Passive range of a model Al–H2O system from a lower envelope of planes

PROBLEM

An aluminium wiring film touches an aqueous rinse at T = 298.15 K. The model admits four forms of aluminium: Al(s), Al³⁺, Al(OH)3(s) and Al(OH)4⁻. Each form i is made from the metal by

Al + w H2O → i + h H⁺ + n e⁻

with standard Gibbs energy G°. The three nonzero values of G° are assumed parameters of the model.

Form i | w | h | n | G° in kJ/mol
Al(s) | 0 | 0 | 0 | 0
Al³⁺ | 0 | 0 | 3 | −485
Al(OH)3(s) | 3 | 3 | 3 | −445
Al(OH)4⁻ | 4 | 4 | 3 | −355

Conventions:
- E is the electrode potential against the standard hydrogen electrode (SHE) at T.
- pH = −log10 a(H⁺).
- Solids and water have activity 1. Each dissolved aluminium species is assigned the same activity a = 10⁻⁶.
- "Passive" means that Al(OH)3(s) is the stable form. This is a thermodynamic label.

Find:
(a) the stability function of each form and the shape of its field;
(b) all boundaries and vertices;
(c) the stable form at E = −0.5 V in rinse A (pH 7) and rinse B (pH 11);
(d) the activity a at which the passive range closes.

SOLUTION

(a) Planes and fields

The SHE convention sets the Gibbs energy of H⁺ (a = 1) plus e⁻ (E = 0) to zero relative to ½ H2 in its standard state. Per mole:

- H⁺ at a given pH contributes −λ pH, with λ = RT ln 10 = 5.71 kJ/mol.
- e⁻ at potential E contributes −FE.

The Gibbs energy of making form i, per mole of Al, is therefore

Φ_i = G°_i + RT ln a_i − h_i λ pH − n_i F E.

At fixed activities this is a plane over the (pH, E) plane.

Let fractions x_i of the aluminium be in the forms i, with Σ x_i = 1. At fixed T, pressure, pH, E and activities, the energy to minimise is Σ x_i Φ_i. It is linear in the x_i, so its minimum puts all aluminium into the form with the lowest Φ. The stability diagram is the lower envelope min_i Φ_i, seen from below.

Form i is stable where Φ_i ≤ Φ_j for every j. Each condition is a half-plane, because no two forms here share the same pair (h, n). An intersection of half-planes is convex, so each field is a convex polygon, possibly unbounded.

(b) Boundaries and vertices

Setting Φ_i = Φ_j gives

(n_i − n_j) F E = G°_i − G°_j + RT ln(a_i/a_j) − (h_i − h_j) λ pH.

Two cases follow.
- n_i ≠ n_j: slope dE/dpH = −[(h_i − h_j)/(n_i − n_j)] λ/F. For a reduction that consumes m H⁺ and n e⁻, this is −(m/n) RT ln 10/F.
- n_i = n_j: a vertical line, at fixed pH.

Here λ/F = 59.2 mV, since 1 J/C = 1 V.

Boundaries with the metal (Φ = 0):

Al/Al³⁺:
E = (G°(Al³⁺) + RT ln a)/(3F) = -1.794 V, slope 0.

Al/Al(OH)3:
E = G°(Al(OH)3)/(3F) − (λ/F) pH = -1.537 V − (0.0592 V) pH.

Al/Al(OH)4⁻:
E = (G°(Al(OH)4⁻) + RT ln a)/(3F) − (4/3)(λ/F) pH = -1.345 V − (0.0789 V) pH.

The three oxidised forms all have n = 3, so their mutual boundaries are vertical.

Al³⁺/Al(OH)3:
pH₁ = [G°(Al(OH)3) − G°(Al³⁺) − RT ln a]/(3λ)
= (74.2 kJ/mol)/(17.1 kJ/mol) = 4.34.

Al(OH)3/Al(OH)4⁻:
pH₂ = [G°(Al(OH)4⁻) − G°(Al(OH)3) + RT ln a]/λ
= (55.8 kJ/mol)/(5.71 kJ/mol) = 9.77.

Al³⁺/Al(OH)4⁻:
pH₃ = [G°(Al(OH)4⁻) − G°(Al³⁺)]/(4λ) = 5.69.

The last line is hidden. The definitions give 4 pH₃ = 3 pH₁ + pH₂, so pH₃ lies between pH₁ and pH₂, where Al(OH)3 has a lower Φ than both ions.

Vertices: for any three forms,

(Φ_1 − Φ_2) + (Φ_2 − Φ_3) + (Φ_3 − Φ_1) = 0.

Where two of these differences vanish, the third vanishes too. The third boundary equation is thus a linear combination of the other two, and it passes through their crossing point. Two such points bound the passive field from below:

V₁ (Al, Al³⁺, Al(OH)3): pH 4.34, E = -1.794 V.
V₂ (Al, Al(OH)3, Al(OH)4⁻): pH 9.77, E = -2.115 V.

The passive field is the strip pH₁ < pH < pH₂ above the segment V₁V₂. The upper edge of the metal field is the lowest of the three metal boundaries at each pH. Its slope passes from 0 to −λ/F at V₁ and to −(4/3)λ/F at V₂. The slope falls at each corner, as convexity of the metal field requires.

(c) The two rinses

Φ in kJ/mol at E = −0.5 V:

Form | rinse A | rinse B
Al(s) | 0 | 0
Al³⁺ | -374.5 | -374.5
Al(OH)3(s) | -420.1 | -488.6
Al(OH)4⁻ | -404.3 | -495.7

Rinse A: Al(OH)3(s) is lowest, so the model film is passive. At this pH it stays passive for every E above -1.951 V, the Al/Al(OH)3 boundary.

Rinse B: Al(OH)4⁻ is lowest, so dissolution is favoured. The hydroxide lies higher by λ(pH − pH₂) = 7.04 kJ/mol.

Al(OH)3(s) lies below both dissolved forms only between pH₁ = 4.34 and pH₂ = 9.77, as the plot of Φ against pH shows for E = −0.5 V, a = 10⁻⁶ and T = 298.15 K. The lowest line at each pH traces the envelope, which passes from Al³⁺ to the hydroxide and then to Al(OH)4⁻. The metal, at Φ = 0, is far above the plotted range.

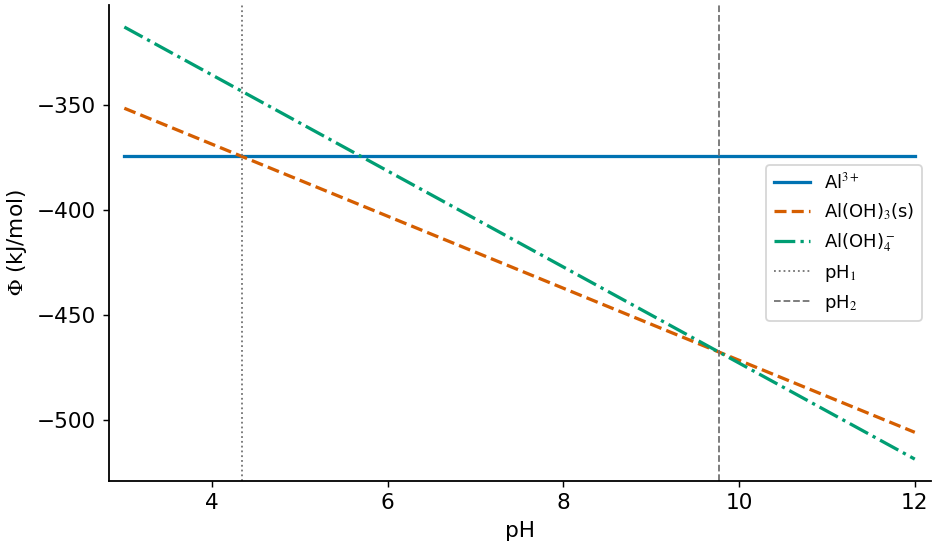

(d) Closing the passive range

Subtracting the two vertical boundaries gives the width

pH₂ − pH₁ = [3G°(Al(OH)4⁻) − 4G°(Al(OH)3) + G°(Al³⁺)]/(3λ) + (4/3) log10 a.

At a = 10⁻⁶ the width is 5.43 pH units. Each tenfold decrease of a narrows it by 4/3 of a unit. It reaches zero at

a_c = exp{−[3G°(Al(OH)4⁻) − 4G°(Al(OH)3) + G°(Al³⁺)]/(4RT)}
= exp[−(230 kJ/mol)/(9.92 kJ/mol)] = 8.44 × 10⁻¹¹.

The bracket is the standard Gibbs energy of

4 Al(OH)3(s) → Al³⁺ + 3 Al(OH)4⁻,

whose equilibrium constant is K = a_c⁴.

For a < a_c, pH₁ exceeds pH₂. Al(OH)3 would need pH > pH₁ to lie below Al³⁺ and pH < pH₂ to lie below Al(OH)4⁻. No pH meets both conditions, so its plane is nowhere on the envelope. At a = a_c, V₁ and V₂ merge at pH₃ = 5.69, and all four planes meet in one point.

RESULT

For the assumed Gibbs energies and a = 10⁻⁶, the model's passive range is pH 4.34 to 9.77, at potentials above the segment V₁V₂. It closes at a_c = 8.44 × 10⁻¹¹.